\subsection*{The wafer and its premises}

\textbf{Lecturer:} Take a model silicon solar wafer with dissolved cobalt. Its device region has thickness $W$ = 160 $\mu$m and starts with a uniform cobalt concentration $C_0$ = 10 $\mu\mathrm{m}^{-3}$. Each face carries a phosphorus-doped layer of thickness $d$ = 0.5 $\mu$m, free of cobalt at the start. $W$ excludes the two layers. How much cobalt is left in the device region after the process?

\textbf{Student:} What may I assume about the process?

\textbf{Lecturer:} The wafer is held at the peak temperature $T_p$ = 1200 K until the cobalt is in equilibrium. It then cools so slowly that equilibrium persists down to an assumed temperature $T_f$ = 900 K, where exchange between the regions stops. No cobalt enters, leaves or precipitates, and the thicknesses stay fixed. The segregation coefficient is the equilibrium ratio
\begin{equation}
k(T)=\frac{C_L}{C},
\label{eq:k}
\end{equation}
with $C_L$ the cobalt concentration in the layers and $C$ that in the device region. Both solutions are dilute and ideal, so $k$ depends on temperature but not on concentration. At the peak we assume $k_p=k(T_p)$ = 100. Moving a cobalt atom from the device region into a layer releases an enthalpy $H$, assumed to be 0.8 eV at every temperature between $T_f$ and $T_p$.

\subsection*{A wrong attempt}

\textbf{Lecturer:} Put your attempt on the board under the heading ``wrong''. Its answer fails, and we shall find the line responsible.

\textbf{Student:} Under protest. Cobalt is conserved, so per unit area
\begin{equation}
C_0W=CW+2d\,C_L .
\label{eq:balance}
\end{equation}
The coefficient you gave me is the one assumed at the process peak, so I set
\begin{equation}
C_L=k_pC \qquad\mbox{(wrong for the final state)}.
\label{eq:faulty}
\end{equation}
Substitution gives
\begin{equation}
C_{\rm wrong}=\frac{C_0}{1+2k_pd/W}.
\label{eq:wrong}
\end{equation}
That is 6.15 $\mu\mathrm{m}^{-3}$. The algebra is sound, so what is wrong with it?

\subsection*{The symptom}

\textbf{Lecturer:} Where does $T_f$ appear in your answer?

\textbf{Student:} Nowhere. Is that a fault?

\textbf{Lecturer:} It is a symptom. Exchange continues down to $T_f$, so your state must be in equilibrium there. Test it with the chemical potentials. For dilute ideal solutions each is a standard value plus $k_BT\ln(\mbox{concentration})$, and the two are equal when $C_L=kC$. Hence
\begin{equation}
\mu_D-\mu_L=k_BT\ln\frac{k(T)\,C}{C_L},
\label{eq:mu}
\end{equation}
where $D$ marks the device region and $L$ the layers. Your state has $C_L/C=k_p$. What does (\ref{eq:mu}) give at $T_f$?

\textbf{Student:} It gives $k_BT_f\ln(k_f/k_p)$, with $k_f=k(T_f)$. I need $k_f$ for that.

\textbf{Lecturer:} The van 't Hoff relation for a released enthalpy $H$ is
\begin{equation}
\frac{d\ln k}{dT}=-\frac{H}{k_BT^2}.
\label{eq:vh}
\end{equation}
With $H$ constant, integration from $T_p$ to $T_f$ yields
\begin{equation}
k_f=k_p\exp\left[\frac{H}{k_B}\left(\frac1{T_f}-\frac1{T_p}\right)\right].
\label{eq:kf}
\end{equation}
Here $k_f$ = 1320, against $k_p$ = 100.

\textbf{Student:} Then the difference in chemical potential is
\begin{equation}
\mu_D-\mu_L=H\left(1-\frac{T_f}{T_p}\right),
\label{eq:drive}
\end{equation}
which is 0.200 eV. It is positive, so cobalt would still flow from the device region into the layers. My final state is not an equilibrium state at $T_f$.

\subsection*{The faulty line}

\textbf{Lecturer:} Which line do you strike out?

\textbf{Student:} Not (\ref{eq:balance}), since conservation holds at every temperature. It must be (\ref{eq:faulty}). But suppose the hold at the peak lasts far longer than the cooling. Why should the shorter stage decide?

\textbf{Lecturer:} Because the premise is equilibrium down to $T_f$, and an equilibrium state keeps no record of how long an earlier stage lasted. Line (\ref{eq:faulty}) describes the end of the hold. The final state needs the coefficient at the temperature where exchange stops.

\subsection*{The mended derivation}

\textbf{Student:} So at $T_f$ I write
\begin{equation}
C_L=k_fC_f ,
\label{eq:mended}
\end{equation}
and conservation becomes $C_0W=C_f(W+2k_fd)$. Therefore
\begin{equation}
C_f=\frac{C_0}{1+2k_fd/W}.
\label{eq:result}
\end{equation}

\textbf{Lecturer:} Yes. This is the equilibrium limit of segregation gettering for two equal layers. With a single layer of thickness $d$, the term $2d$ in the balance becomes $d$, and the limit is $C_0/(1+k_fd/W)$.

\textbf{Student:} I object to the numerator. When cooling starts, the device region holds $C_{\rm wrong}$, not $C_0$. Shouldn't I divide $C_{\rm wrong}$ by $1+2k_fd/W$?

\textbf{Lecturer:} Count the cobalt in that proposal. With $r=2kd/W$, and $r_p$, $r_f$ its values at $T_p$ and $T_f$, the total per unit area would be
\begin{equation}
\frac{C_{\rm wrong}}{1+r_f}\,W(1+r_f)=\frac{C_0W}{1+r_p}.
\label{eq:lost}
\end{equation}
A share $r_p/(1+r_p)$, here 38.5\%, has vanished. It is the cobalt already in the layers when cooling starts. Formula (\ref{eq:result}) presupposes clean layers, so its numerator belongs to the moment when they were clean.

\textbf{Student:} Can I follow the cooling itself and still reach (\ref{eq:result})?

\textbf{Lecturer:} Yes. During cooling $C(1+r)$ stays constant, so
\begin{equation}
\frac{dC}{C}=-\frac{dr}{1+r}.
\label{eq:path}
\end{equation}
Integrate from $r_p$, where $C=C_{\rm wrong}$, to $r_f$:
\begin{equation}
C_f=C_{\rm wrong}\,\frac{1+r_p}{1+r_f}=\frac{C_0}{1+r_f}.
\label{eq:pathresult}
\end{equation}
The factor $1+r_p$ accounts for the cobalt that the layers already hold.

\subsection*{The size of the error}

\textbf{Student:} Then the model wafer ends with $C_f$ = 1.08 $\mu\mathrm{m}^{-3}$, where I had 6.15 $\mu\mathrm{m}^{-3}$. I overstated the remaining cobalt by a factor of 5.69. Since $k_f/k_p$ is 13.2, why isn't my error that large?

\textbf{Lecturer:} Write $\gamma=k_f/k_p$, so that $r_f=\gamma r_p$. The error factor is
\begin{equation}
\frac{C_{\rm wrong}}{C_f}=\frac{1+\gamma r_p}{1+r_p},
\label{eq:error}
\end{equation}
and its derivative with respect to $r_p$ is $(\gamma-1)/(1+r_p)^2$. For $\gamma>1$ the factor therefore rises with $r_p$, from 1 as $r_p\to0$ towards $\gamma$ as $r_p\to\infty$. In this wafer $r_p$ = 0.625, which puts the factor between those limits.

\textbf{Student:} So if exchange had stopped at $T_p$, my answer would have stood?

\textbf{Lecturer:} Yes. Then $T_f=T_p$, $\gamma=1$, and (\ref{eq:error}) equals 1. With equilibrium maintained down to a lower $T_f$ and $H>0$, the coefficient that belongs in the limit is $k(T_f)$. The numbers are those of the model, because $k_p$, $H$ and $T_f$ were assumed.

The two answers meet only at $T_f=T_p$, and the lower the temperature at which exchange stops, the further $C_f$ falls below your constant $C_{\rm wrong}$. Both are plotted against $T_f$ for the model wafer, with $C_0$ = 10 $\mu\mathrm{m}^{-3}$, $W$ = 160 $\mu$m, $d$ = 0.5 $\mu$m, $T_p$ = 1200 K, $k_p$ = 100 and $H$ = 0.8 eV held fixed.

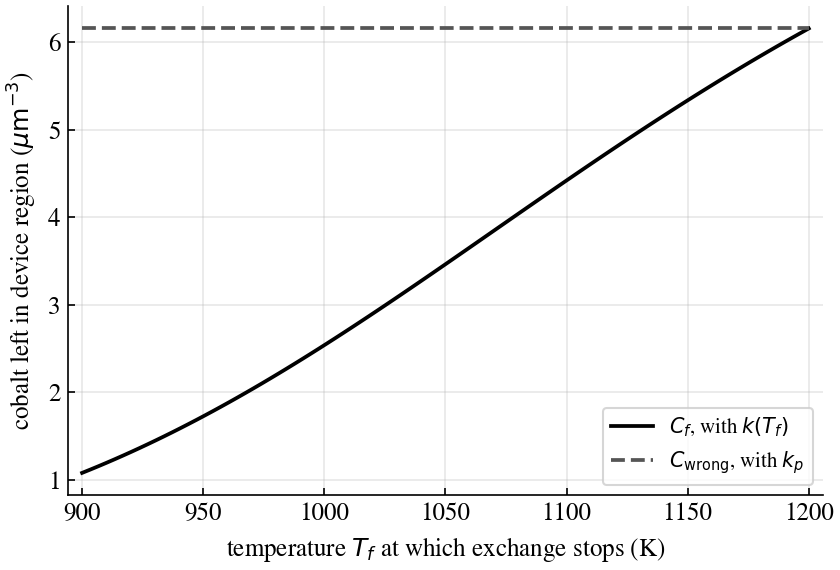

